\paragraph{Problem.}
A silicon film of thickness $h=1\,\mu\mathrm{m}$ lies on a sapphire plate of thickness $d=0.5\,\mathrm{mm}$ and is lit uniformly by a continuous 532~nm laser of intensity $I$. The back of the plate is held at $T_0=300\,\mathrm{K}$. For sapphire I take the compiled lattice thermal conductivity at that temperature, $\kappa=30\,\mathrm{W/(m\,K)}$ (Toher 2017), and assume it constant.

For the film I assume a melting point $T_m=1700\,\mathrm{K}$, a latent heat $L=4\,\mathrm{J/mm^3}$, and reflectivities $R_s=0.4$ (solid) and $R_l=0.7$ (liquid), so my results belong to this model. I want (a) the intensity window in which solid and liquid coexist, (b) the liquid area fraction at $I_a=200\,\mathrm{W/mm^2}$, and (c) its response to a sudden step to $I_b=240\,\mathrm{W/mm^2}$.

\paragraph{Premises.}
I treat the film as opaque, of fixed thickness, and at a single temperature $T_f$, with no superheating or undercooling. Each solid or liquid patch spans the thickness and reflects with the reflectivity of its phase. All heat leaves through the back of the plate, without interface resistance.

\paragraph{(a) The window.}
At depth $z$ in the plate, steady conduction gives $d^2T/dz^2=0$, so $T=T_f-(T_f-T_0)z/d$ and the flux is $\kappa(T_f-T_0)/d$. Holding the film at $T_m$ therefore takes the mean absorbed flux
\begin{equation}
q=\frac{\kappa(T_m-T_0)}{d}
=\frac{30\,\mathrm{W/(m\,K)}\times 1400\,\mathrm{K}}{0.5\,\mathrm{mm}}
=84\,\mathrm{W/mm^2}.
\end{equation}
With a liquid area fraction $f$, the film absorbs
\begin{equation}\label{eq:abs}
A(f)=\bigl[(1-f)(1-R_s)+f(1-R_l)\bigr]I=(1-R_s)I-f(R_l-R_s)I .
\end{equation}
A fully solid film would settle above $T_m$ if $A(0)>q$, and a fully liquid film below $T_m$ if $A(1)<q$. Because $R_l>R_s$, both inequalities hold, and neither pure phase is a steady state, in the window
\begin{equation}\label{eq:window}
I_1=\frac{q}{1-R_s}<I<\frac{q}{1-R_l}=I_2 .
\end{equation}
I find $I_1=140\,\mathrm{W/mm^2}$ and $I_2=280\,\mathrm{W/mm^2}$. Their ratio, $(1-R_s)/(1-R_l)=2$, is independent of the plate.

\paragraph{(b) The liquid fraction.}
The intensity $I_a$ lies inside the window. From $T_f=T_0+Ad/\kappa$, a solid film would reach 2300~K and a liquid film 1300~K, each on the wrong side of $T_m$. The film is therefore mixed and sits at $T_m$. Setting $A(f)=q$ in Eq.~\eqref{eq:abs} gives
\begin{equation}\label{eq:f}
f=\frac{(1-R_s)I-q}{(R_l-R_s)I}.
\end{equation}
Since $df/dI=q/[(R_l-R_s)I^2]>0$, this fraction rises monotonically from 0 at $I_1$ to 1 at $I_2$, so the mixed state exists throughout the window~\eqref{eq:window}. At $I_a$,
\begin{equation}
f_a=\frac{120\,\mathrm{W/mm^2}-84\,\mathrm{W/mm^2}}{60\,\mathrm{W/mm^2}}=0.600.
\end{equation}

\paragraph{(c) The step.}
The intensity $I_b$ also lies inside the window, and Eq.~\eqref{eq:f} gives $f_b=0.833$. While both phases are present the film stays at $T_m$, so the plate keeps its temperature profile and still draws $q$. The surplus goes into latent heat:
\begin{equation}
Lh\,\frac{df}{dt}=A(f)-q=-(R_l-R_s)I_b\,(f-f_b).
\end{equation}
Starting from $f_a$, I obtain $f(t)=f_b+(f_a-f_b)e^{-t/\tau}$ with
\begin{equation}
\tau=\frac{Lh}{(R_l-R_s)I_b}
=\frac{4\,\mathrm{J/mm^3}\times 1\,\mu\mathrm{m}}{72\,\mathrm{W/mm^2}}
=55.6\,\mu\mathrm{s}.
\end{equation}
The fraction stays between $f_a$ and $f_b$, so both phases persist, as I required. As $\tau>0$, the steady fraction is stable: excess melt raises the mean reflectivity, lowers the absorbed flux below $q$, and refreezes. Once the step has relaxed, the absorbed flux is again $q$, and the whole added $40\,\mathrm{W/mm^2}$ is reflected.

How much of the film is liquid once it has settled at a given intensity? The plot shows the steady fraction $f$ against $I$ for $q=84\,\mathrm{W/mm^2}$, $R_s=0.4$ and $R_l=0.7$: the film is solid below $I_1=140\,\mathrm{W/mm^2}$, liquid above $I_2=280\,\mathrm{W/mm^2}$, and in between follows Eq.~\eqref{eq:f}, which rises most steeply at the onset of melting. The step from $I_a$ to $I_b$ stays inside this window and raises the steady fraction from 0.600 to 0.833.

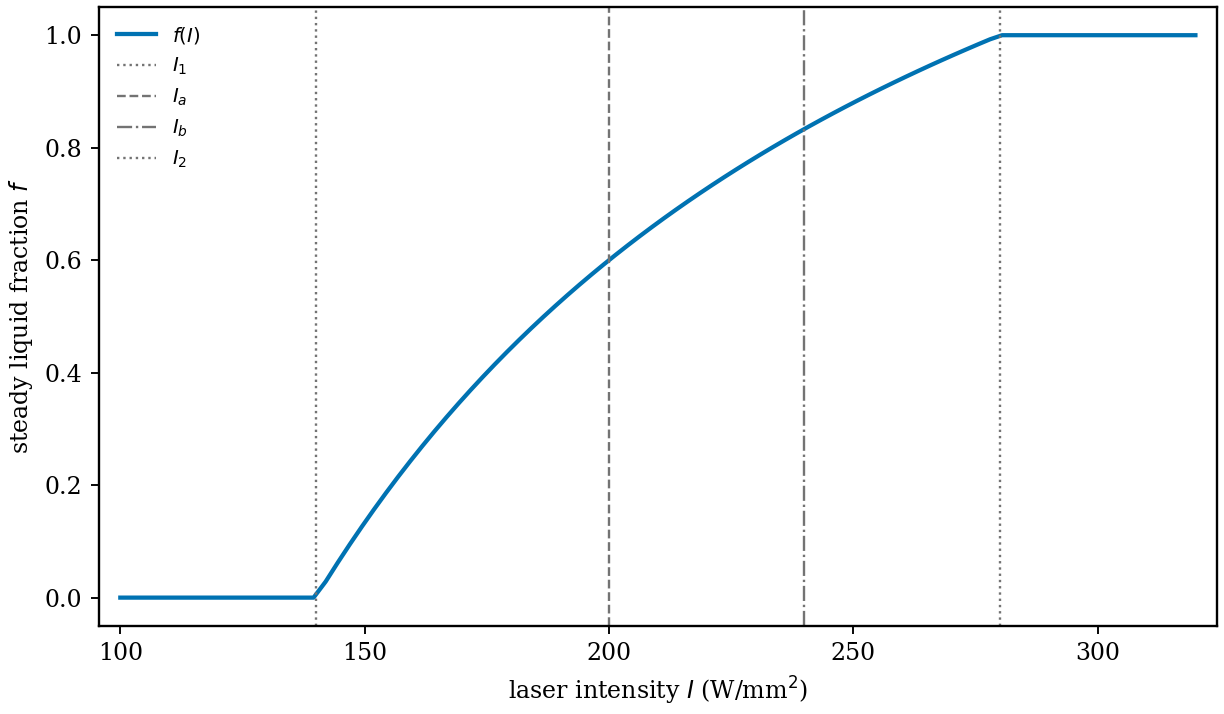

